# Cluster fluence needed to smooth a given wavelength

## Statement

A beam of gas clusters falls along the normal to the mean plane of a solid. One impact on a small local slope $p$ shifts material downhill, so that the first moment of the height change has the magnitude $mp$. The coefficient $m>0$ is a volume times a distance. The fluence $F$ is the number of clusters, not of atoms, received per unit area of the mean plane.

Under premises 1 to 5 below, and in the limit of long wavelength, the mean amplitude $A$ of a sinusoidal relief of wavelength $w$ decays as

$$A(F)=A(0)\exp\left(-\frac{4\pi^2 mF}{w^2}\right). \tag{1}$$

The fluence that lowers the amplitude by the factor $e$ is

$$F_e=\frac{w^2}{4\pi^2 m}. \tag{2}$$

Let $\eta=(2\pi\ell/w)^2$, where $\ell$ is a length that measures the lateral range of one impact and is defined in Eq. (14). At a finite wavelength with $\eta<1$ the decay remains exponential in $F$. Its rate differs from $4\pi^2m/w^2$ by a fraction no larger than $\eta$. "Long wavelength" means $\eta\ll1$. If each impact ejects the volume $V_0$, the mean level of the surface sinks by $V_0F$ while the relief decays.

## Premises and conventions

1. **Surface.** The surface is a smooth, single-valued height $h(\mathbf r)$ above the mean plane, with $\mathbf r=(x,y)$ and $h$ increasing out of the solid. The slope vector $\mathbf p=\nabla h$ points uphill, so downhill is the direction of $-\mathbf p$. Its magnitude satisfies $p\ll1$ throughout the exposure. The solid keeps a constant density, so that volume measures the amount of material.

2. **Beam.** Identical clusters travel along $-z$. Their impact points form a Poisson process with uniform probability per unit area of the mean plane, independent of the state of the surface. Each impact is complete before the next one begins, and nothing changes the surface between impacts.

3. **Local, linear response.** The impact point $\mathbf r'$ is the position in the mean plane at which the path of the cluster meets the surface. The impact changes the height at $\mathbf r$ by $g(\mathbf u;\mathbf p)$, where $\mathbf u=\mathbf r-\mathbf r'$ and $\mathbf p=\nabla h(\mathbf r')$. This crater function is fixed by $\mathbf u$ and $\mathbf p$, with no dependence on curvature or on the fluence already received. It is taken to first order in the slope:

$$g(\mathbf u;\mathbf p)=g_0(\mathbf u)+\mathbf p\cdot\mathbf g_1(\mathbf u). \tag{3}$$

4. **Isotropy.** The target has no preferred direction in the mean plane. For every rotation or reflection $R$ of that plane, $g(R\mathbf u;R\mathbf p)=g(\mathbf u;\mathbf p)$.

5. **Finite range and downhill moment.** The functions $g_0$ and $\mathbf g_1$ are bounded, and the integrals of $u^3|g_0|$ and $u^3|\mathbf g_1|$ over the plane converge. The first moment of $g$ points downhill.

Height changes are measured along $z$, and the offset $\mathbf u$ is measured in the mean plane, not along the tilted surface. We write $u=|\mathbf u|$ and $\hat{\mathbf u}=\mathbf u/u$. The mean surface $H(\mathbf r,F)$ is the average of $h$ over all sequences of impacts that start from the same initial surface, and $A$ is an amplitude of $H$. The wavenumber is $k=2\pi/w$.

## Proof

### Step 1. Form of the crater function

Put $\mathbf p=0$ in premise 4. Then $g_0(R\mathbf u)=g_0(\mathbf u)$ for every $R$, so $g_0$ is a function of the distance $u$.

The terms linear in $\mathbf p$ give $(R\mathbf p)\cdot\mathbf g_1(R\mathbf u)=\mathbf p\cdot\mathbf g_1(\mathbf u)$ for every $\mathbf p$. Since $R$ preserves scalar products, this means $\mathbf g_1(R\mathbf u)=R\,\mathbf g_1(\mathbf u)$. Choose for $R$ the reflection in the line along $\mathbf u$. It leaves $\mathbf u$ unchanged and reverses the component of $\mathbf g_1$ perpendicular to $\mathbf u$, so that component vanishes. Rotations then show that the remaining radial component is the same in all directions. Call it $-b(u)$. The crater function becomes

$$g(\mathbf u;\mathbf p)=g_0(u)-b(u)\,\mathbf p\cdot\hat{\mathbf u}. \tag{4}$$

Where $b>0$, the second term takes material from the uphill side ($\mathbf p\cdot\hat{\mathbf u}>0$) and adds it to the downhill side.

### Step 2. Volume and first moment of one impact

Use polar coordinates with $\hat{\mathbf u}=(\cos\varphi,\sin\varphi)$ and $d^2u=u\,du\,d\varphi$. The angular integrals needed are

$$\int_0^{2\pi}\hat u_i\,d\varphi=0,\qquad \int_0^{2\pi}\hat u_i\hat u_j\,d\varphi=\pi\,\delta_{ij}.$$

By the first of them, the slope term of Eq. (4) carries no net volume. The volume change of the solid is therefore

$$\int g\,d^2u=2\pi\int_0^\infty g_0(u)\,u\,du\equiv-V_0, \tag{5}$$

and the ejected volume $V_0$ is independent of the slope to first order.

In the first moment the roles are exchanged. The term $g_0$ drops out by the first angular integral, and the slope term survives by the second:

$$\mathbf M=\int\mathbf u\,g\,d^2u=-m\,\mathbf p,\qquad m=\pi\int_0^\infty b(u)\,u^2\,du. \tag{6}$$

The moment is thus parallel to the slope and proportional to it. Premise 5 makes $m$ positive. Since $b$ is a length, $m$ is a length to the fourth power.

The moment in Eq. (6) belongs to the whole height change and is taken about the impact point. Moving a volume element $dV$ through the lateral displacement $\mathbf d$ contributes $\mathbf d\,dV$ to it, and ejecting an element from the position $\mathbf u$ contributes $-\mathbf u\,dV$. Suppose that a volume $V_m$ is moved through the mean displacement $-\lambda\mathbf p$, and that the ejected volume has its centroid at $-\varepsilon\mathbf p$, where $\lambda$ and $\varepsilon$ are lengths. Then $\mathbf M=-V_m\lambda\mathbf p+V_0\varepsilon\mathbf p$, so that

$$m=V_m\lambda-V_0\varepsilon. \tag{7}$$

Transport downhill raises $m$, and ejection centred on the downhill side lowers it.

### Step 3. Equation for the mean surface

In a fluence step $dF$, the probability of an impact in the element $d^2r'$ is $dF\,d^2r'$ by premise 2. No cosine of the local tilt appears, because the fluence and the element both refer to the mean plane. For a given surface $h$, the expected height change at $\mathbf r$ is the sum of the contributions from all impact points:

$$dF\int g\big(\mathbf r-\mathbf r';\nabla h(\mathbf r')\big)\,d^2r'.$$

Now average over the earlier impacts. By Eq. (4) the integrand is a fixed function plus a term linear in $\nabla h$, so averaging replaces $\nabla h$ by $\nabla H$, and no correlation between slopes enters. Change the variable of integration to $\mathbf u=\mathbf r-\mathbf r'$ and use Eq. (5):

$$\frac{\partial H}{\partial F}=-V_0-\int b(u)\,\hat{\mathbf u}\cdot\nabla H(\mathbf r-\mathbf u)\,d^2u. \tag{8}$$

This is a closed linear equation for the mean surface. The symmetric part $g_0$ of the crater, whatever its shape, appears in it as the constant $-V_0$, which lowers all points equally. The change of the relief comes from the second term.

### Step 4. Decay rate of one wavelength

Insert

$$H=H_0-V_0F+A(F)\,e^{i\mathbf k\cdot\mathbf r},$$

where $H_0$ is the initial mean level and the real part is understood. The terms $-V_0$ on the two sides of Eq. (8) cancel. The gradient at $\mathbf r-\mathbf u$ is $i\mathbf k\,A\,e^{i\mathbf k\cdot\mathbf r}e^{-i\mathbf k\cdot\mathbf u}$. Measure $\varphi$ from the direction of $\mathbf k$ and divide by $e^{i\mathbf k\cdot\mathbf r}$:

$$\frac{dA}{dF}=-ikA\int_0^\infty b(u)\,u\,du\int_0^{2\pi}\cos\varphi\;e^{-iku\cos\varphi}\,d\varphi. \tag{9}$$

Write $\xi=ku$. The real part of the angular integrand, $\cos\varphi\,\cos(\xi\cos\varphi)$, changes sign under $\varphi\to\varphi+\pi$ and integrates to zero. The imaginary part is given by the integral representation of the Bessel function of order one,

$$J_1(\xi)=\frac1{2\pi}\int_0^{2\pi}\cos\varphi\,\sin(\xi\cos\varphi)\,d\varphi. \tag{10}$$

The angular integral in Eq. (9) is therefore $-2\pi iJ_1(ku)$. Since $(-ik)(-2\pi i)=-2\pi k$, we obtain

$$\frac{dA}{dF}=-\Gamma(k)\,A,\qquad \Gamma(k)=2\pi k\int_0^\infty b(u)\,J_1(ku)\,u\,du. \tag{11}$$

The rate per unit fluence, $\Gamma$, has the dimension of an area. It is real, so the crests do not drift sideways, and it is the same for all directions of $\mathbf k$. By premise 3 it does not change with fluence, and Eq. (11) integrates to

$$A(F)=A(0)\,e^{-\Gamma(k)F}. \tag{12}$$

Where $\Gamma>0$, the amplitude falls by the factor $e$ at the fluence $F_*=1/\Gamma(k)$.

### Step 5. The long-wavelength limit and its error

Because $\cos^2\varphi$ has the mean value $1/2$, Eq. (10) gives

$$\frac\xi2-J_1(\xi)=\frac1{2\pi}\int_0^{2\pi}\cos\varphi\,\big[\xi\cos\varphi-\sin(\xi\cos\varphi)\big]\,d\varphi.$$

For any real $s$, the difference $s-\sin s$ has the sign of $s$ and a magnitude no larger than $|s|^3/6$. For $\xi\ge0$ the integrand hence lies between zero and $\xi^3\cos^4\varphi/6$. The integral of $\cos^4\varphi$ over a full turn is $3\pi/4$, so

$$0\le\frac\xi2-J_1(\xi)\le\frac{\xi^3}{16}. \tag{13}$$

If $J_1(ku)$ in Eq. (11) is replaced by $ku/2$, the result is $\pi k^2\int_0^\infty b\,u^2du$, which equals $mk^2$ by Eq. (6). The remainder is

$$mk^2-\Gamma(k)=2\pi k\int_0^\infty b(u)\left[\frac{ku}{2}-J_1(ku)\right]u\,du.$$

Bounding the bracket by Eq. (13) and dividing by $mk^2$ gives

$$\left|\frac{\Gamma(k)}{mk^2}-1\right|\le k^2\ell^2=\eta,\qquad \ell^2=\frac{\pi}{8m}\int_0^\infty|b(u)|\,u^4\,du. \tag{14}$$

The length $\ell$ is finite by premise 5. As $w$ grows, $\eta$ tends to zero and $\Gamma/(mk^2)$ tends to one. In this limit the crater function acts on the relief through the single number $m$.

### Step 6. The fluence

Put $\Gamma=mk^2=4\pi^2m/w^2$ in Eq. (12). This is Eq. (1). Its exponent equals $-1$ at $F=w^2/(4\pi^2m)$, which is Eq. (2).

For any wavelength with $\eta<1$, Eq. (14) places $\Gamma$ between $mk^2(1-\eta)$ and $mk^2(1+\eta)$. The rate is then positive, and the fluence $F_*$ is bracketed by

$$\frac{F_e}{1+\eta}\le F_*\le\frac{F_e}{1-\eta}. \tag{15}$$

If $b\ge0$ at all distances, the remainder in Step 5 is not negative. Then $\Gamma\le mk^2$, and the lower limit in Eq. (15) rises to $F_e$. This completes the proof.

## Consequences

**A prescribed final amplitude.** Solving Eq. (1) for the fluence that takes the amplitude from $A_0$ to $A_f$ gives

$$F=F_e\ln\frac{A_0}{A_f}. \tag{16}$$

Doubling the wavelength multiplies this fluence by four. The squared amplitude decays at twice the rate and falls by $e$ at $F_e/2$. At a constant flux $\Phi$, in clusters per unit area and time, the exposure lasts $F/\Phi$.

**A relief of many wavelengths.** Equation (8) is linear, so each Fourier component evolves independently of the others. On the component $e^{i\mathbf k\cdot\mathbf r}$ the Laplacian acts as the factor $-k^2$. A relief made of components with $\eta\ll1$ therefore obeys

$$\frac{\partial H}{\partial F}=-V_0+m\,\nabla^2H, \tag{17}$$

a diffusion equation in which fluence takes the place of time. Equation (1) can be written as $A(F)/A(0)=\exp(-w_c^2/w^2)$, with

$$w_c=2\pi\sqrt{mF}. \tag{18}$$

Among these components, those shorter than $w_c$ have fallen by more than the factor $e$ and those longer than $w_c$ by less.

**Material consumed.** During a fall by $e$ the mean level sinks by

$$d_e=V_0F_e=\frac{V_0\,w^2}{4\pi^2m}. \tag{19}$$

If a thickness $d$ may be removed, the longest wavelength that can be lowered by $e$ is $2\pi\sqrt{md/V_0}$.

**An ejected volume that depends on curvature.** Widen premise 3 by adding to $g$ the term $c\,K(u)\,\nabla^2h(\mathbf r')$, where $c$ is a constant and $K$ is an absolutely integrable radial function with unit integral over the plane. The ejected volume becomes $V_0-c\nabla^2h$, so for $c>0$ a crest loses more than a trough. The added term is linear in $h$, and Step 3 goes through as before. In Step 4 it adds $ck^2\tilde K(k)$ to $\Gamma$, where $\tilde K(k)=\int K\,e^{-i\mathbf k\cdot\mathbf u}d^2u$ tends to one as $k\to0$. In the limit $k\to0$, Eqs. (1) and (2) then hold with $m+c$ in place of $m$, provided that this sum is positive. The first moment fixes the fluence by itself in the case $c=0$, which premise 3 lays down and which is used below.

## A Gaussian crater

A crater function for which $\Gamma$ has a closed form is built from the normalised Gaussian of width $\sigma$,

$$G(\mathbf u)=\frac{1}{2\pi\sigma^2}\exp\left(-\frac{u^2}{2\sigma^2}\right).$$

Let the impact eject the volume $V_0$ with the distribution $G$, centred on the impact point, so that $\varepsilon=0$. Let it also lift a volume $V_m$ with the same distribution and set it down displaced by $-\lambda\mathbf p$. The height change is $-V_0G(\mathbf u)+V_m[G(\mathbf u+\lambda\mathbf p)-G(\mathbf u)]$. Its expansion to first order in $\lambda p/\sigma$ defines the model:

$$g=-V_0\,G+m\,\mathbf p\cdot\nabla G,\qquad m=V_m\lambda. \tag{20}$$

Since $\nabla G=-\mathbf u\,G/\sigma^2$, comparison with Eq. (4) gives

$$b(u)=\frac{m\,u}{2\pi\sigma^4}\exp\left(-\frac{u^2}{2\sigma^2}\right)\ge0.$$

The integrals of $u^3e^{-u^2/2\sigma^2}$ and $u^5e^{-u^2/2\sigma^2}$ from zero to infinity are $2\sigma^4$ and $8\sigma^6$. With the first, Eq. (6) returns the moment $m$, in agreement with Eq. (7). With the second, Eq. (14) gives $\ell^2=\sigma^2/2$.

To find the rate, note that the slope term of Eq. (8) is now $m\int\nabla G(\mathbf u)\cdot\nabla H(\mathbf r-\mathbf u)\,d^2u$. The Fourier transform of $G$ is $e^{-k^2\sigma^2/2}$, and each of the two gradients contributes a factor $i\mathbf k$. Hence

$$\Gamma(k)=mk^2e^{-k^2\sigma^2/2},\qquad F_*=F_e\,e^{\eta},\qquad \eta=\frac{2\pi^2\sigma^2}{w^2}. \tag{21}$$

For $\eta<1$ we have $1\le e^\eta\le1/(1-\eta)$, as Step 6 requires. Written in terms of $\eta$, the fluence is $F_*=(\sigma^2/2m)\,e^\eta/\eta$, which has its minimum at $\eta=1$. The wavelength smoothed fastest by this crater is therefore $\sqrt2\,\pi\sigma$, and no wavelength falls by $e$ at a fluence below $e\sigma^2/(2m)$.

## Numerical illustration

Argon clusters of 2000 atoms and 20 keV, that is 10 eV per atom, strike a silicon surface at normal incidence with a flux of 1.0 × 10¹³ cm⁻² s⁻¹. The surface carries a ripple of wavelength 100 nm and amplitude 1 nm, which is to be lowered to 0.1 nm.

The cluster and the target enter the derivation through the crater function, for which we take the model of Eq. (20) with four assumed parameters:

- moved volume $V_m$ = 50 nm³;
- downhill displacement per unit slope $\lambda$ = 2 nm;
- crater width $\sigma$ = 3 nm;
- ejected volume $V_0$ = 1 nm³.

The results that follow belong to this model and are not material data of silicon.

The moment coefficient is $m=V_m\lambda$ = 100 nm⁴, and the range is $\ell$ = 2.12 nm. The largest slope of the initial ripple is $2\pi A_0/w$ = 0.0628, and the corresponding value of $\lambda p/\sigma$ is 0.0419. Both expansion parameters are below one tenth. The long-wavelength parameter is $\eta$ = 0.0178.

Equation (2) gives

$F_e$ = 2.53 nm⁻² = **2.53 × 10¹⁴ clusters per cm²**.

The fluence $F_*$ of Eq. (21) is higher by 1.8 %. The table sets this ripple beside three other wavelengths under the same beam.

| $w$ (nm) | $F_e$ (cm⁻²) | $F_*/F_e$ | Time $F_e/\Phi$ (s) | Depth $d_e$ (nm) |
|---|---|---|---|---|
| 30 | 2.28 × 10¹³ | 1.2182 | 2.28 | 0.228 |
| 100 | 2.53 × 10¹⁴ | 1.0179 | 25.3 | 2.53 |
| 300 | 2.28 × 10¹⁵ | 1.0020 | 228 | 22.8 |
| 1000 | 2.53 × 10¹⁶ | 1.0002 | 2530 | 253 |

By Eq. (16), lowering the ripple from 1 nm to 0.1 nm takes 2.30 times $F_e$, or 5.83 × 10¹⁴ clusters per cm². The exposure lasts 58.3 s and removes 5.83 nm of the target. At this fluence Eq. (18) gives $w_c$ = 152 nm, and a relief of wavelength 1000 nm on the same surface keeps 97.7 % of its amplitude.

The fluence that lowers the amplitude by the factor $e$ is plotted against the wavelength for $m$ = 100 nm⁴ and $\sigma$ = 3 nm, both as $F_*$ of Eq. (21) and as the limit $F_e$ of Eq. (2). At long wavelengths the two curves merge and grow as $w^2$. Toward short wavelengths $F_e$ keeps falling, whereas $F_*$ passes through a minimum of 1.22 × 10¹³ cm⁻² at $w$ = 13.3 nm, where $\eta=1$, and then rises steeply.

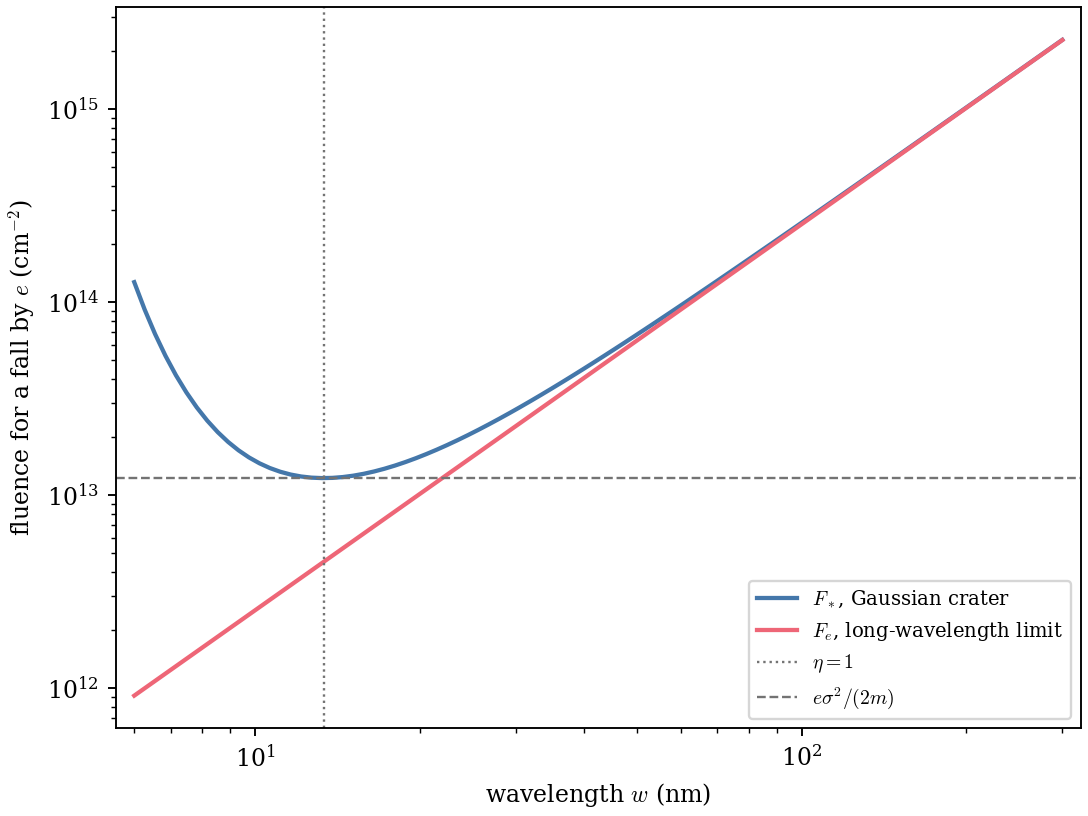

